Microwave impedance response of a conducting domain wall: the lumped tip–sample model

STUDENT: A metal tip carries a microwave voltage above a BiFeO₃ film, and a conducting domain wall runs through the film beneath it. A better conductor should give a larger real signal. Why isn't that the whole story?

LECTURER: Because the wall sits behind a capacitor. In the model I'll set up, the real signal rises, peaks and falls as the wall conducts better, while the imaginary signal keeps rising. Here are the premises.

(1) Geometry. The film has thickness d and lies on a grounded metal electrode. A square metal pad of side a lies on top. One flat domain wall of width w ≤ a stands perpendicular to the film. It reaches from the pad down to the electrode and crosses the area under the pad from edge to edge, parallel to one side.

(2) Material. The wall has a real conductivity σ, and the domains have none. Wall and domains share one real scalar permittivity ε = ε₀εᵣ > 0. All responses are linear.

(3) Fields. They are quasi-static, so a potential describes them. In the film they are confined to the block under the pad.

(4) Tip. It couples to the pad through a capacitance C₁, with no direct contact.

(5) Sign convention. Amplitudes multiply exp(+iωt) with ω > 0, and the admittance is Y = I/V, where V is the tip voltage and I the current from tip to ground. A capacitor C then has admittance +iωC.

(6) Signal. The instrument compares a pad over a wall with an identical pad over a single domain. Its two channels give the real and imaginary parts of the difference ΔY, multiplied by one common positive gain.

STUDENT: Why do you need the pad?

LECTURER: A lumped circuit needs a single potential at the point where C₁ meets the film. The metal pad supplies that potential, which I call Vₚ.

STEP 1. THE FILM AS TWO PARALLEL ELEMENTS

STUDENT: The wall is narrow and it conducts. Won't the field lines bend towards it?

LECTURER: Let's try a potential in which they don't. Measure z downwards from the pad and take

φ(z) = Vₚ (1 − z/d).

This equals Vₚ at the pad and zero at the electrode. The field is E = Vₚ/d along z, everywhere in the block. The total current density, conduction plus displacement, is (σ + iωε)E in the wall and iωεE in the domains. In each region it is constant, so its divergence vanishes. At the wall faces φ is continuous. The current runs parallel to those faces, so its normal component is zero on both sides. It is also zero at the outer sides of the block, as premise (3) requires.

STUDENT: That shows you have a solution. Could there be another?

LECTURER: Suppose there were, and call the difference of the two potentials ψ. It vanishes on both metals, and its current doesn't cross the outer sides. Multiply the equation of current conservation by the complex conjugate of ψ and integrate by parts over the block. The boundary terms vanish, which leaves

∫ (σ + iωε) |∇ψ|² dV = 0,

with σ set to zero in the domains. The imaginary part says ∫ ωε |∇ψ|² dV = 0. Since ωε > 0, ψ is constant, and since it vanishes on the metals, it is zero. The solution is unique.

Now add up the current. The wall has cross-section wa, and the whole block has cross-section a²:

I = (σwa + iωεa²) Vₚ/d = (G + iωC₂) Vₚ,

G = σwa/d,  C₂ = εa²/d.

So the film is a conductance G in parallel with a capacitance C₂. The capacitance includes the wall's own displacement current.

STEP 2. THE ADMITTANCE SEEN BY THE TIP

LECTURER: The current through C₁ continues through the film:

iωC₁ (V − Vₚ) = (G + iωC₂) Vₚ.

Write Cₛ = C₁ + C₂ and solve for the pad voltage:

Vₚ = iωC₁ V / (G + iωCₛ).

Multiplying by G + iωC₂ gives the current, and dividing by V gives

Y = iωC₁ (G + iωC₂) / (G + iωCₛ).

STUDENT: What about stray capacitance from the body of the tip to ground?

LECTURER: If it lies in parallel with this path and has the same value Cₓ at both pads, it adds iωCₓ to both readings. The difference ΔY doesn't contain it.

STEP 3. SUBTRACT THE READING WITHOUT A WALL

LECTURER: With no wall, G = 0 and Y(0) = iωC₁C₂/Cₛ. Subtract:

ΔY = iωC₁ [ (G + iωC₂)/(G + iωCₛ) − C₂/Cₛ ].

Over the common denominator Cₛ(G + iωCₛ), the numerator in the bracket is

GCₛ + iωC₂Cₛ − GC₂ − iωC₂Cₛ = G(Cₛ − C₂) = GC₁.

Therefore

ΔY = i (ωC₁²/Cₛ) · G/(G + iωCₛ).

Two abbreviations collect the parameters:

D = ωC₁²/(C₁ + C₂),  u = G/[ω(C₁ + C₂)].

D is an admittance, and u is a pure number proportional to the wall conductivity. Then

ΔY = D · iu/(u + i).

Multiply numerator and denominator by u − i. The denominator becomes u² + 1, and the numerator becomes iu(u − i) = u + iu². Hence

Re ΔY = D u/(1 + u²),
Im ΔY = D u²/(1 + u²).

These are the two response curves. Since Y(0) is purely imaginary, Re ΔY = Re Y.

STEP 4. THE PEAK AND THE RISE

STUDENT: Show me the peak without asking me to trust a derivative.

LECTURER: Rewrite the real curve:

u/(1 + u²) = 1/2 − (1 − u)²/[2(1 + u²)].

To check it, put the right side over 2(1 + u²). The numerator is 1 + u² − 1 + 2u − u² = 2u. The subtracted term is never negative, and it vanishes at u = 1 and nowhere else. So Re Y has a single maximum:

G = ω(C₁ + C₂),  Re Y = D/2.

For the imaginary curve write

u²/(1 + u²) = 1 − 1/(1 + u²).

As u grows from zero, 1/(1 + u²) falls steadily, so Im ΔY rises steadily from 0 towards D. At the peak of the real part it has reached D/2, half its range.

STUDENT: I still find it odd that a better conductor dissipates less.

LECTURER: Follow the pad voltage. The conductance is the one element that dissipates, and for a voltage amplitude |V| its mean power is G|Vₚ|²/2. The mean power delivered by the tip is Re Y |V|²/2. Equating them gives

Re Y = G |Vₚ/V|² = G ω²C₁²/(G² + ω²Cₛ²).

For G well below ωCₛ the pad voltage hardly depends on G, and the loss grows in proportion to G. For G well above ωCₛ the wall pulls the pad towards ground, |Vₚ|² falls as 1/G², and the loss falls as 1/G.

STEP 5. THE SEMICIRCLE

STUDENT: Where does the semicircle come in?

LECTURER: Plot Im ΔY against Re ΔY. Since u ≥ 0, we can set u = tan(θ/2) with 0 ≤ θ < π. Then 1/(1 + u²) = cos²(θ/2), and

Re ΔY = D sin(θ/2) cos(θ/2) = (D/2) sin θ,
Im ΔY = D sin²(θ/2) = (D/2)(1 − cos θ).

This is a circle of radius D/2 centred at Re = 0, Im = D/2. As G runs from zero upwards, θ runs from 0 towards π, and the point travels once along the half with Re ≥ 0. It starts at the origin and approaches iD. In the plane of Y itself the arc is shifted up by ωC₁C₂/Cₛ, so it runs from iωC₁C₂/Cₛ towards iωC₁. The diameter is

D = ωC₁²/(C₁ + C₂).

STUDENT: Could I trace the same semicircle by fixing the wall and sweeping the frequency?

LECTURER: No. Divide the numerator and denominator of the loss formula by ω²:

Re Y = C₁²G/(G²/ω² + Cₛ²).

At fixed G > 0 this rises with ω throughout and has no peak. The semicircle belongs to a sweep of G at fixed ω, C₁ and C₂.

STEP 6. CURVES ON A LOGARITHMIC AXIS

STUDENT: If I plot against the logarithm of conductivity, how wide is the peak?

LECTURER: Let s = ln u. Dividing numerator and denominator by u in the first curve, and using the definition of tanh in the second, gives

Re ΔY = D/(2 cosh s),
Im ΔY = (D/2)(1 + tanh s).

The real part is symmetric about s = 0. The imaginary part is a step whose slope, D/(2 cosh² s), is greatest at the same place. The real part is half its maximum where u/(1 + u²) = 1/4, or u² − 4u + 1 = 0. The roots are u = 2 ± √3. Their ratio is (2 + √3)², so the full width at half maximum spans a factor of 13.9 in conductivity.

STUDENT: Then one value of Re Y fits two conductivities.

LECTURER: Below the maximum, yes: u and 1/u give the same real part. The imaginary part separates them, because dividing the two curves gives

Im ΔY/Re ΔY = u.

So G = ω(C₁ + C₂) · Im ΔY/Re ΔY, and the common gain cancels. The same ratio tells you that for u < 1 the real contrast is the larger, and for u > 1 the imaginary contrast is.

STEP 7. FROM CONDUCTANCE TO CONDUCTIVITY

STUDENT: Can I then say the peak sits at σ = ωε, where conduction and displacement currents are equal?

LECTURER: Work it out from the geometry. From Step 1,

G/C₂ = σw/(εa).

At the peak G/C₂ = ω(1 + C₁/C₂). Equate the two:

σₚₑₐₖ = ωε · (a/w) · (1 + C₁/C₂).

The scale ωε is there, with two factors. The factor 1 + C₁/C₂ enters because the coupling capacitance also loads the pad. The factor a/w enters because the wall conducts through a strip of width w, while the displacement current uses the whole width a. If conduction fills the block, w = a. If C₁ is also no larger than C₂, the peak lies between ωε and 2ωε, and "of order ωε" is justified. For a narrow wall it isn't: since a/w ≥ 1 and C₁/C₂ > 0, the peak lies above ωε, and it moves up as the wall gets narrower.

STUDENT: So a narrow wall could conduct well by the standard σ > ωε and still be on the low side of the peak?

LECTURER: Yes, whenever ωε < σ < σₚₑₐₖ. Let's put numbers in and see such a case.

NUMERICAL ILLUSTRATION: ONE WALL IN A MODEL BiFeO₃ FILM

LECTURER: The exercise sets the frequency to 1 GHz, the film thickness to d = 50 nm and the pad side to a = 100 nm. The remaining inputs are assumed parameters of the model: relative permittivity εᵣ = 50, wall width w = 2 nm, coupling capacitance C₁ = 100 aF and wall conductivity σ = 100 S/m. The results describe this model film.

The angular frequency is ω = 2π × frequency = 6.28 × 10⁹ s⁻¹. The film capacitance is

C₂ = ε₀εᵣa²/d = 88.5 aF,

so C₁ + C₂ = 189 aF. The diameter of the semicircle is

D = ωC₁²/(C₁ + C₂) = 333 nS.

The wall conductance is G = σwa/d = 400 nS, and the conductance at the peak is ω(C₁ + C₂) = 1180 nS. Their ratio is u = 0.338. The contrast of the wall against a single domain is therefore

Re ΔY = Du/(1 + u²) = 101 nS,
Im ΔY = Du²/(1 + u²) = 34.1 nS.

STUDENT: And where is the peak in conductivity?

LECTURER: The dielectric scale is ωε = 2.78 S/m. The peak is at

σₚₑₐₖ = ωε(a/w)(1 + C₁/C₂) = 296 S/m,

a factor of 106 higher. Our wall lies between the two values, which is the case you asked about. To follow the curves, keep everything else fixed and let the assumed wall conductivity take four values:

σ = 10 S/m: Re ΔY = 11.2 nS, Im ΔY = 0.380 nS
σ = 100 S/m: Re ΔY = 101 nS, Im ΔY = 34.1 nS
σ = 1000 S/m: Re ΔY = 90.7 nS, Im ΔY = 306 nS
σ = 10000 S/m: Re ΔY = 9.86 nS, Im ΔY = 333 nS

STUDENT: The second and third lines differ by less than a fifth in the real part, although the conductivities differ tenfold.

LECTURER: They lie on opposite sides of the peak. Their imaginary parts differ by more than a factor of five, so the two channels together tell the walls apart.

The plot below shows both contrasts against the wall conductivity σ, with the frequency fixed at 1 GHz, d = 50 nm, a = 100 nm, w = 2 nm, εᵣ = 50 and C₁ = 100 aF. The real part peaks at σₚₑₐₖ, well above ωε, and falls again, while the imaginary part keeps rising towards D. The two curves cross at the peak, so the larger channel tells you which side of it a wall is on.

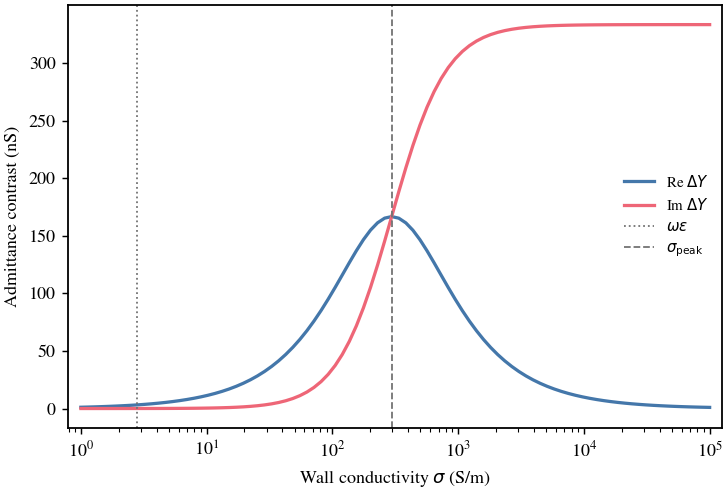

